\section*{Recoil anisotropy and parent rotation: the assumption of classical rotation}

\subsection*{Statement}

After one-photon absorption of linearly polarised light, the fragments of a diatomic molecule recoil with the distribution
\begin{equation}
W(\theta)=\frac{1+\beta P_2(\cos\theta)}{4\pi},\qquad \beta=5\langle P_2\rangle ,
\label{eq:W}
\end{equation}
where $\theta$ is measured from the polarisation and $P_2$ is the second Legendre polynomial. Classical rotation at angular velocity $\omega$ during an exponential lifetime $\tau$ gives
\begin{equation}
\beta_{\mathrm{cl}}=\beta_0\,\frac{1+\omega^2\tau^2}{1+4\omega^2\tau^2},
\label{eq:cl}
\end{equation}
which falls from $\beta_0$ to $\beta_0/4$ as $\omega\tau$ grows. The remaining premises are these:
\begin{enumerate}
\item A weak pulse, short compared with $\tau$ and $1/\omega$, drives a parallel ${}^1\Sigma$--${}^1\Sigma$ transition to one vibronic level, so that $\beta_0=2$.
\item The initial ensemble is isotropic, with one magnitude of the angular momentum.
\item The upper level is a rigid rotor with moment of inertia $I$, and its decay rate $1/\tau$ is independent of rotation.
\item Recoil is axial: $W$ is the distribution of the molecular axis averaged over decay times.
\end{enumerate}

Let the rotation now be quantised, with initial quantum number $J$, and define $\omega=\hbar(J+\tfrac12)/I$. Then
\begin{equation}
\beta=\beta_{\mathrm{cl}}+\frac{1}{(2J+1)^2}\,\frac{6\omega^2\tau^2}{1+4\omega^2\tau^2}.
\label{eq:q}
\end{equation}
At fixed $\omega\tau$ the first correction is of second order in $1/(2J+1)$, and under these premises the expansion ends with it.

\subsection*{Where the assumption enters}

Absorption prepares axes distributed as $\cos^2\theta$, which is Eq.~\eqref{eq:W} with $\beta=2$. The classical assumption gives each molecule both a definite axis and a definite angular velocity, unchanged by the photon. In a time $t$ the axis therefore turns through $\omega t$, in a plane whose azimuth about the initial axis is uniformly distributed. The addition theorem of spherical harmonics yields
\begin{equation}
\beta_{\mathrm{cl}}(t)=\beta_0P_2(\cos\omega t)=\frac{\beta_0}{4}\,(1+3\cos2\omega t).
\label{eq:clt}
\end{equation}
Averaging over decay times with
\begin{equation}
\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}\cos2\omega t=\frac{1}{1+4\omega^2\tau^2}
\label{eq:avg}
\end{equation}
gives Eq.~\eqref{eq:cl}. Dropping the assumption means replacing Eq.~\eqref{eq:clt} by the motion of a rotational wavepacket.

\subsection*{Proof of the correction}

The pulse multiplies the initial state $Y_{JM}$ by $\cos\theta$. With the common decay factor removed, the packet evolves as
\begin{equation}
\psi_M(t)=a_{J+1,M}\,Y_{J+1,M}\,e^{-iE_{J+1}t/\hbar}+a_{J,M}\,Y_{J-1,M}\,e^{-iE_{J-1}t/\hbar},
\end{equation}
where
\begin{equation}
a_{j,M}=\sqrt{\frac{j^2-M^2}{4j^2-1}},\qquad E_j=\frac{\hbar^2j(j+1)}{2I}.
\end{equation}
The two terms are the R and P components. Their spacing is $E_{J+1}-E_{J-1}=2\hbar\omega$, which is the reason for the definition of $\omega$.

Let a bar denote the mean over the $2J+1$ values of $M$. The normalised axis distribution is $3\overline{|\psi_M|^2}$. It is quadratic in the polarisation vector and contains no other preferred direction, so it has the form of Eq.~\eqref{eq:W}. Applying the recurrence for $\cos\theta\,Y_{jM}$ twice gives
\begin{align}
p_{j,M}\equiv\langle jM|P_2|jM\rangle&=\frac{j(j+1)-3M^2}{(2j-1)(2j+3)},\\
\langle J+1,M|P_2|J-1,M\rangle&=\tfrac32\,a_{J+1,M}\,a_{J,M}.
\end{align}
Hence
\begin{equation}
\beta(t)=w_R\beta_R+w_P\beta_P+C\cos2\omega t .
\end{equation}
With $\overline{M^2}=J(J+1)/3$ and $\overline{M^4}=J(J+1)(3J^2+3J-1)/15$, the weights, the anisotropies of the components and the interference coefficient are
\begin{align}
w_R&=3\,\overline{a_{J+1,M}^2}=\frac{J+1}{2J+1},\qquad
w_P=3\,\overline{a_{J,M}^2}=\frac{J}{2J+1},\\
\beta_R&=\frac{15}{w_R}\,\overline{a_{J+1,M}^2\,p_{J+1,M}}=\frac{J+2}{2J+1},\\
\beta_P&=\frac{15}{w_P}\,\overline{a_{J,M}^2\,p_{J-1,M}}=\frac{J-1}{2J+1}\qquad(J\ge1),\\
C&=45\,\overline{a_{J+1,M}^2\,a_{J,M}^2}=\frac{6J(J+1)}{(2J+1)^2}.
\end{align}
Collecting terms,
\begin{equation}
\beta(t)=\frac{1+3\cos2\omega t}{2}+\frac{3\,(1-\cos2\omega t)}{2(2J+1)^2}.
\end{equation}
The first term is Eq.~\eqref{eq:clt} with $\beta_0=2$. Averaging with Eq.~\eqref{eq:avg} proves Eq.~\eqref{eq:q}. For $J=0$ there is no P component, and $\beta=2$ at every lifetime.

The average over decay times leaves $\beta$ a function of $\omega\tau$ and $J$ alone, and the figure compares Eq.~\eqref{eq:q} for $J=1$, $2$ and $3$ with the classical result for $\beta_0=2$. All curves start from $2$ at short lifetimes and separate as $\omega\tau$ approaches $1$. At long lifetimes the classical curve levels off at $1/2$, while the quantum curves stay above it by $3/[2(2J+1)^2]$, a gap that closes quickly with increasing $J$.

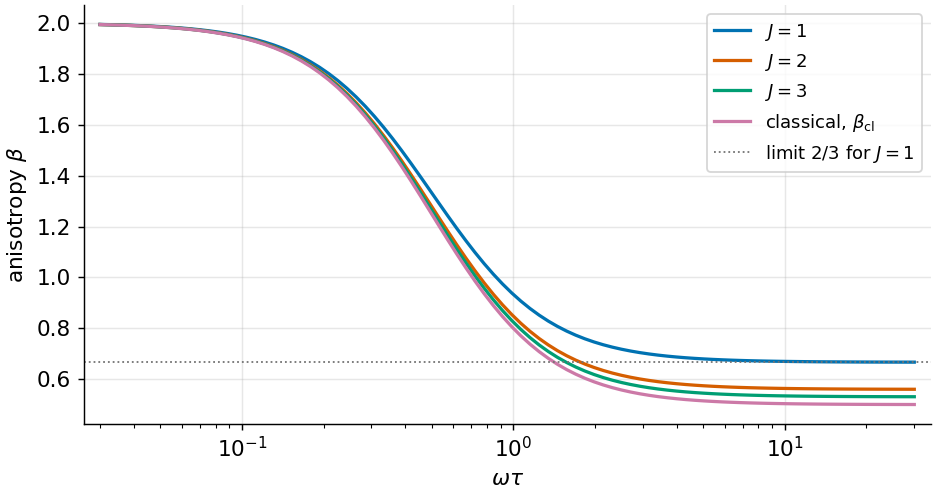

If $2\omega\tau\gg1$ and the pulse is replaced by narrow-band light on one line, the anisotropy is $\beta_R$ or $\beta_P$. These equal $\tfrac12\pm3/[2(2J+1)]$: both tend to $\beta_0/4$, with deviations of first order. The weights are $\tfrac12\pm1/[2(2J+1)]$, so the first-order terms cancel in the weighted sum.

\subsection*{Size for a predissociating Rydberg level of H$_2$}

Dividing the correction by Eq.~\eqref{eq:cl} gives
\begin{equation}
\delta=\frac{\beta-\beta_{\mathrm{cl}}}{\beta_{\mathrm{cl}}}
=\frac{3}{(2J+1)^2}\,\frac{\omega^2\tau^2}{1+\omega^2\tau^2}<\frac{3}{(2J+1)^2}.
\label{eq:rel}
\end{equation}
Take a model ${}^1\Sigma$ Rydberg level of H$_2$ that obeys the four premises, with atomic mass $m=1.008$~amu and an assumed bond length $r=1.1$~\AA. Then $I=mr^2/2$ and $\hbar/I=10.4~\mathrm{ps}^{-1}$. For assumed lifetimes of 30~fs and 1~ps the model gives the following values.

\begin{center}
\begin{tabular}{cccccccc}
\hline
 & & \multicolumn{3}{c}{$\tau=30$~fs} & \multicolumn{3}{c}{$\tau=1$~ps}\\
$J$ & $\omega$ (ps$^{-1}$) & $\beta_{\mathrm{cl}}$ & $\beta$ & $\delta$ (\%) & $\beta_{\mathrm{cl}}$ & $\beta$ & $\delta$ (\%)\\
\hline
1 & 15.6 & 1.299 & 1.376 & 6.0 & 0.502 & 0.668 & 33.2\\
2 & 26.0 & 0.936 & 0.979 & 4.5 & 0.501 & 0.561 & 12.0\\
3 & 36.4 & 0.759 & 0.785 & 3.3 & 0.500 & 0.531 & 6.1\\
4 & 46.9 & 0.668 & 0.685 & 2.5 & 0.500 & 0.519 & 3.7\\
\hline
\end{tabular}
\end{center}

At the shorter lifetime the correction is below a tenth of $\beta_{\mathrm{cl}}$ in every row. At the longer one it lies within 1\% of the bound in Eq.~\eqref{eq:rel} and amounts to about a third for $J=1$, where the long-lifetime limit is $2/3$ instead of $1/2$. The R and P lines from $J=1$ are then separated by 31.2 times their width $\hbar/\tau$, and their resolved anisotropies are $1$ and $0$. By Eq.~\eqref{eq:rel}, $\delta$ stays below 1\% at every lifetime for $J\ge9$.